Dear Clara,

The sticking probability $S$ of disilane on clean Si(100) can fall as the surface is heated, although every elementary barrier is positive. The slope of $\ln S$ yields the dissociation barrier once the temperature dependence of the precursor population is included.

\textbf{Model.} A flux $\Phi$ of Si$_2$H$_6$ strikes the surface, and a fraction $\alpha$ is trapped in a physisorbed state of areal density $n$. A trapped molecule desorbs at the rate $k_d$ or dissociates irreversibly at the rate $k_r(1-\theta)^2$. Here $\theta$ is the fraction of blocked sites; dissociation needs two empty neighbouring sites, and sites are blocked independently. With $\beta=1/(k_BT)$ and $T$ the surface temperature,
\begin{equation}
k_d=\nu_d e^{-\beta E_d},\qquad k_r=\nu_r e^{-\beta E_r}.
\end{equation}
The quantities $\alpha$, $\nu_d$, $\nu_r$, $E_d$ and $E_r$ are independent of $T$ and $\theta$. Each barrier is the highest potential energy along the exit path, starting point included, minus the energy of the physisorbed minimum. The apparent activation energy is defined at fixed $\theta$ by
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln S}{\partial\beta}.
\label{eq:def}
\end{equation}

Take a model surface at 200\,$^\circ$C, or 473.15 K, with $\theta=0$ and two made-up readings: $S=0.14$ and $\partial\ln S/\partial\beta=0.11$ eV. The assumed parameters are $\alpha=0.5$ and $E_d=0.35$ eV. The unknown is $E_r$.

\textbf{Wrong attempt.} Sticking requires dissociation, so $S$ is taken to be proportional to $k_r$:
\begin{equation}
S=C e^{-\beta E_r},\qquad C\ \text{independent of } T.
\label{eq:wrong}
\end{equation}
Equation~\eqref{eq:def} then gives the wrong answer
\begin{equation}
E_r^{\mathrm{wrong}}=E_{\mathrm{app}}=-0.11\ \mathrm{eV}.
\end{equation}

\textbf{Symptom.} The barrier is negative. The highest energy along a path that includes its starting point cannot lie below the energy of that starting point, so the definition of $E_r$ requires $E_r\ge 0$.

\textbf{Faulty line.} The error is in \eqref{eq:wrong}. On the clean surface $S=k_r n/\Phi$, so $C$ contains $n/\Phi$. This ratio depends on temperature, because heating shortens the time a molecule spends in the physisorbed state.

\textbf{Mended derivation.} At steady state, trapping balances the two losses:
\begin{equation}
\alpha\Phi=n\left[k_d+k_r(1-\theta)^2\right].
\end{equation}
The sticking probability is the dissociation rate per unit area divided by the flux:
\begin{equation}
S=\frac{k_r(1-\theta)^2n}{\Phi}
=\frac{\alpha k_r(1-\theta)^2}{k_d+k_r(1-\theta)^2}.
\label{eq:S}
\end{equation}
Let $u=k_d/[k_r(1-\theta)^2]$ for $\theta<1$. Then $S=\alpha/(1+u)$ and $\partial u/\partial\beta=-(E_d-E_r)u$, so
\begin{equation}
\frac{\partial\ln S}{\partial\beta}
=(E_d-E_r)\frac{u}{1+u}.
\end{equation}
Since $u/(1+u)=1-S/\alpha$,
\begin{equation}
E_{\mathrm{app}}=-(E_d-E_r)\left(1-\frac{S}{\alpha}\right).
\label{eq:app}
\end{equation}
Because $0<S<\alpha$, the sign of $E_{\mathrm{app}}$ is that of $E_r-E_d$. Under the stated premises, $S$ falls with surface temperature when $E_d>E_r$. A negative $E_{\mathrm{app}}$ therefore orders two barriers and makes neither of them negative.

Solving \eqref{eq:app} for the unknown barrier gives
\begin{equation}
E_r=E_d+\frac{E_{\mathrm{app}}}{1-S/\alpha}
=0.197\ \mathrm{eV}.
\end{equation}
Inserting the wrong barrier into \eqref{eq:app}, with the same $S$, $\alpha$ and $E_d$, would require a slope $\partial\ln S/\partial\beta$ of 0.331 eV. The reading is 0.11 eV, so the wrong answer contradicts the datum from which it was drawn.

The mended barrier gives a curve of $S$ against $\beta$ that touches the line with the measured slope at the temperature of the readings, whereas the wrong barrier gives one that cuts across it too steeply. Both curves follow \eqref{eq:S} with $\theta=0$, $\alpha=0.5$ and $E_d=0.35$ eV, and in each the ratio $\nu_d/\nu_r$ is set so that $S=0.14$ at 200\,$^\circ$C.

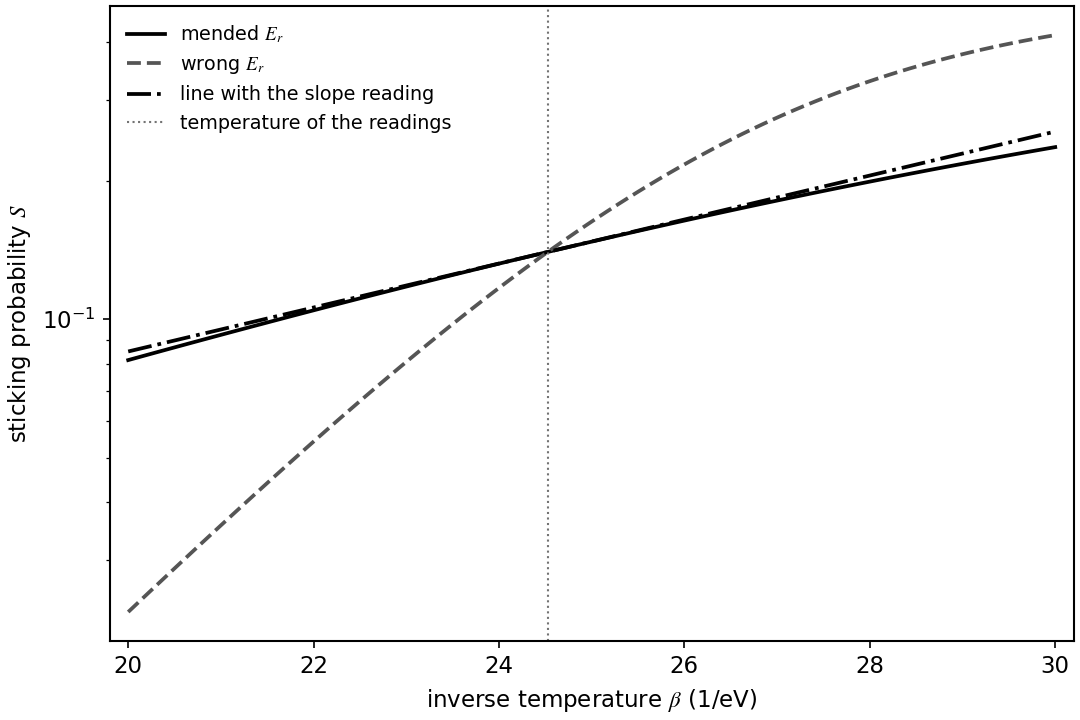

\textbf{Size of the error.} Subtracting \eqref{eq:app} from $E_r$ gives, for the clean surface,
\begin{equation}
E_r-E_r^{\mathrm{wrong}}
=\left(1-\frac{S}{\alpha}\right)E_d+\frac{S}{\alpha}E_r
=0.307\ \mathrm{eV}.
\end{equation}
This is the mean of the two barriers, weighted by the fractions of trapped molecules that leave by each route. It is also the activation energy of the total loss rate $k_d+k_r$, which \eqref{eq:wrong} left out. At the same $\nu_r$, the wrong barrier overstates $k_r$ by the factor
\begin{equation}
e^{\beta(E_r-E_r^{\mathrm{wrong}})}=1870.
\end{equation}
These values belong to the model with its assumed $\alpha$ and $E_d$.

\textbf{A test with blocked sites.} Hold $\theta$ at 0.5 and the temperature near the same value. Equation~\eqref{eq:S} lowers $S$ to 0.0443, and \eqref{eq:app} moves $E_{\mathrm{app}}$ to $-0.139$ eV. The apparent energy becomes more negative while both elementary barriers stay fixed. Reading it as $E_r$ would assign two different barriers to one and the same step.

Yours,

Martin